# Reading the source position from a lift-off edge

An aluminium film is evaporated through an opening in an undercut resist. Near each rim the film thins over a narrow strip, the penumbra, because the rim hides part of the source. This guide works backwards from the strip to two unknowns, the diameter of the source and its sideways offset, and then to the undercut needed for a clean lift-off.

## 1. The model and the readings

Two parallel, straight lips bound the opening. Each is a knife edge at height $H$ above a flat substrate. The source is a disc of diameter $D$, parallel to the substrate, at distance $L$ above the plane of the lips.

The coordinate $x$ runs along the substrate, perpendicular to the lips, with these conventions:

- $x=0$ lies vertically below the edge of the lip under study.
- $x>0$ lies under the lip, and $x<0$ lies in the opening.
- The centre of the source is at $x=X$, so $X>0$ means an offset towards the covered side.

The premises are:

- Al atoms fly in straight lines and stick where they land.
- Equal areas of the source contribute equally to the thickness at every point of the strip.
- The film is so thin that $H$ stays constant during growth.

The known lengths are $H=$ 300 nm, $L=$ 400 mm and an opening 500 nm wide. The table lists where the film has a given fraction $f$ of its full thickness. The distance $d$ is measured from the lip's vertical projection into the opening, so $x=-d$. All readings and errors were made for this exercise, and the distances are rounded to 0.1 nm.

| Thickness fraction $f$ | Distance $d$ (nm) |
|---|---|
| 0.1 | 7.7 |
| 0.3 | 8.4 |
| 0.5 | 9.0 |
| 0.7 | 9.6 |
| 0.9 | 10.3 |

**Stop and predict.** The whole penumbra lies in the opening, and none of it lies under the lip. On which side is the source? Does this lip need an undercut? Does the other one?

## 2. From blocked rays to a profile

A ray from the source point at lateral position $s$ to the substrate point $x$ crosses the plane of the lips at

$$x_c=\frac{xL+sH}{L+H}.$$

It passes the lip if $x_c<0$, which means $s<-xL/H$. Now measure $s$ from the centre of the disc in units of its radius, $v=2(s-X)/D$. The condition becomes $v<-u$, with

$$u=\frac{2}{D}\left(\frac{xL}{H}+X\right).$$

**Stop and predict.** Which area of the unit disc gives the thickness fraction?

It is the circular segment $v<-u$. By symmetry its area equals that of the segment $v>u$. A strip of the disc at $v$ has length $2\sqrt{1-v^2}$, so for $-1\le u\le1$

$$f(u)=\frac1\pi\int_u^1 2\sqrt{1-v^2}\,dv=\frac{\arccos u-u\sqrt{1-u^2}}{\pi}.$$

For $u\le-1$ the whole disc is visible and $f=1$. For $u\ge1$ it is hidden and $f=0$. With $X=0$ the variable reduces to $u=2xL/(HD)$.

## 3. Turning the curve into a straight line

The profile is curved, and both unknowns sit inside $u$.

**Stop and predict.** What should be plotted against what, so that a straight line results?

Solve the definition of $u$ for $x$:

$$x=mu+c,\qquad m=\frac{HD}{2L},\qquad c=-\frac{HX}{L}.$$

Each level $f$ fixes a number $u$, whatever the source. Position plotted against $u$ is therefore a line. Its slope $m$ is half the width of the penumbra, and its intercept $c$ is the position of half thickness.

The numbers $u$ follow from a numerical solution of $f(u)=f$. For $f=$ 0.1 the root is $u_1=$ 0.687, and for $f=$ 0.3 it is $u_2=$ 0.320. Since $f(-u)=1-f(u)$, the other levels need no new root: they belong to $0$, $-u_2$ and $-u_1$.

The sum of the five $u_i$ is thus zero, and the least-squares line separates into two independent formulas:

$$m=\frac{\sum_i u_ix_i}{\sum_i u_i^2},\qquad c=\frac1N\sum_i x_i,\qquad N=5.$$

The readings give $m=$ 1.89 nm and $c=$ −9 nm. Every reading lies within half a rounding step of the fitted line.

## 4. The two unknowns

Inverting the definitions of $m$ and $c$ gives

$$D=\frac{2Lm}{H},\qquad X=-\frac{Lc}{H}.$$

The result is $D=$ 5.04 mm and $X=$ 12 mm. The positive sign of $X$ answers the first question: the source stands towards the covered side of the lip under study, and the shadow of that lip falls into the opening.

The profile fixes the products $HD/L$ and $HX/L$. The separate values of $D$ and $X$ therefore rest on the known ratio $L/H$.

## 5. How errors carry through

Four independent kinds of error enter, and all are followed to first order:

- Rounding to a step $r$ is treated as an error spread evenly over one step. Its standard deviation is $\sigma_r=r/\sqrt{12}$, independent for each reading.
- Each thickness fraction has an independent standard error $\sigma_f=$ 0.01.
- The position of the lip's projection has a standard error $\sigma_0=$ 0.3 nm, common to all readings.
- The lengths have standard errors $\sigma_H=$ 5 nm and $\sigma_L=$ 2 mm.

**Stop and predict.** Where does an error in thickness shift the inferred position more, at the middle of the profile or near its ends?

The integral for $f$ gives $df/du=-(2/\pi)\sqrt{1-u^2}$. With $dx=m\,du$, an error $\delta f$ acts like a position error of size

$$|\delta x|=\frac{\pi m}{2\sqrt{1-u^2}}\,|\delta f|.$$

The shift grows towards the ends, where the profile is flat. Each reading then has the variance

$$\sigma_i^2=\sigma_r^2+\frac{\pi^2m^2\sigma_f^2}{4(1-u_i^2)}.$$

The formulas for $m$ and $c$ are linear in the $x_i$, so the variances add with the squares of the weights:

$$\sigma_m^2=\frac{\sum_i u_i^2\sigma_i^2}{\left(\sum_i u_i^2\right)^2},\qquad
\sigma_c^2=\frac{1}{N^2}\sum_i\sigma_i^2+\sigma_0^2.$$

The common error $\sigma_0$ is missing from $\sigma_m$ because it moves all points together and leaves the slope unchanged. The covariance of $m$ and $c$ is proportional to $\sum_i u_i\sigma_i^2$. It vanishes, since the levels $u$ and $-u$ have equal variances.

The values are $\sigma_m=$ 0.046 nm and $\sigma_c=$ 0.30 nm. For the two unknowns, which are products and quotients, relative variances add:

$$\left(\frac{\sigma_D}{D}\right)^2=\left(\frac{\sigma_m}{m}\right)^2+\left(\frac{\sigma_H}{H}\right)^2+\left(\frac{\sigma_L}{L}\right)^2,$$

$$\left(\frac{\sigma_X}{X}\right)^2=\left(\frac{\sigma_c}{c}\right)^2+\left(\frac{\sigma_H}{H}\right)^2+\left(\frac{\sigma_L}{L}\right)^2.$$

This gives $\sigma_D=$ 0.15 mm and $\sigma_X=$ 0.45 mm. The largest contribution to $\sigma_D$ comes from the slope. The largest contribution to $\sigma_X$ comes from the position of the lip's projection.

## 6. The undercut, and the lip that was not measured

The undercut $w$ is the horizontal distance from the edge of a lip to the vertical resist wall beneath it. Lift-off is called clean here if an uncoated strip of substrate remains in front of that wall and no direct flux reaches the wall.

At the measured lip the penumbra ends at $u=1$, which is $x=c+m=$ −7.11 nm. This is negative, so no flux passes under the lip.

**Stop and predict.** What happens at the opposite lip?

Seen from there, the axis is reversed and the source is offset towards the open side. Its offset changes from $X$ to $-X$, apart from the width $b$ of the opening. That width shifts the edge by $Hb/L=$ 3.8 × 10⁻⁴ nm, less than a hundredth of the rounding step, and is dropped. The line for the opposite lip is $x'=mu-c$, with $x'>0$ under that lip, and its penumbra reaches to $x'=m-c$.

Neither lip disturbs the penumbra of the other. At a penumbra point, the rays from the whole disc cross the lip plane in an interval that contains the lip's edge and is shorter than $HD/L=2m$. This length is smaller than the opening.

For both lips to be clean, the undercut must exceed the larger of $m+c$ and $m-c$:

$$w>w_0=m+|c|=\frac{H}{L}\left(|X|+\frac D2\right).$$

The foot of the wall sets the condition. At height $z$ on the wall, $H$ is replaced by $H-z$, and the reach of the flux is smaller.

For the present data $w_0=$ 10.9 nm. Suppose that the resist has an undercut of 8 nm on both sides. The measured lip is then clean, but at the opposite wall

$$u=\frac{w+c}{m}=−0.529,$$

and the film at the foot of that wall has a fraction 0.82 of its full thickness. The clean edge that was measured is the warning: its shadow is displaced into the opening by the same offset that drives flux under the other lip.

Going from the measured lip to the opposite one changes the sign of $c$: the figure shows the thickness fraction against $x$ for the first and $x'$ for the second, with the fitted $m=$ 1.89 nm and $c=$ −9 nm and a resist wall at 8 nm. The measured profile falls to zero before it reaches the lip edge, while the opposite one is still high at the wall. Beyond the wall, the second curve shows the film that would form if the wall were absent.

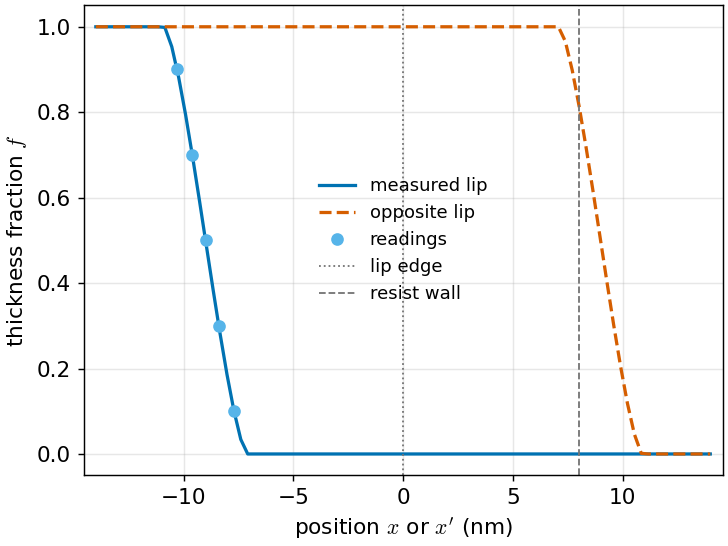

## 7. The error of the undercut

**Stop and predict.** Do the errors of $H$ and $L$ enter the error of $w_0$?

They do not. In the form $w_0=m+|c|$ neither length appears, and so

$$\sigma_{w_0}^2=\sigma_m^2+\sigma_c^2,$$

which gives $\sigma_{w_0}=$ 0.30 nm.

Starting instead from $D$, $X$, $H$ and $L$, and treating their errors as independent, would give 0.39 nm. That value is too large. An overestimate of $H$ lowers the inferred $D$ and $X$ in the same proportion, and the product $H(|X|+D/2)/L$ stays fixed.

With a margin of two standard errors, the undercut for this lip height and source position is $w_0+2\sigma_{w_0}=$ 11.5 nm.

## 8. Checking the answer

The distances in the table were calculated from the model with $D=$ 5 mm and $X=$ 12 mm, and then rounded. Both inferred values agree with these within one standard error.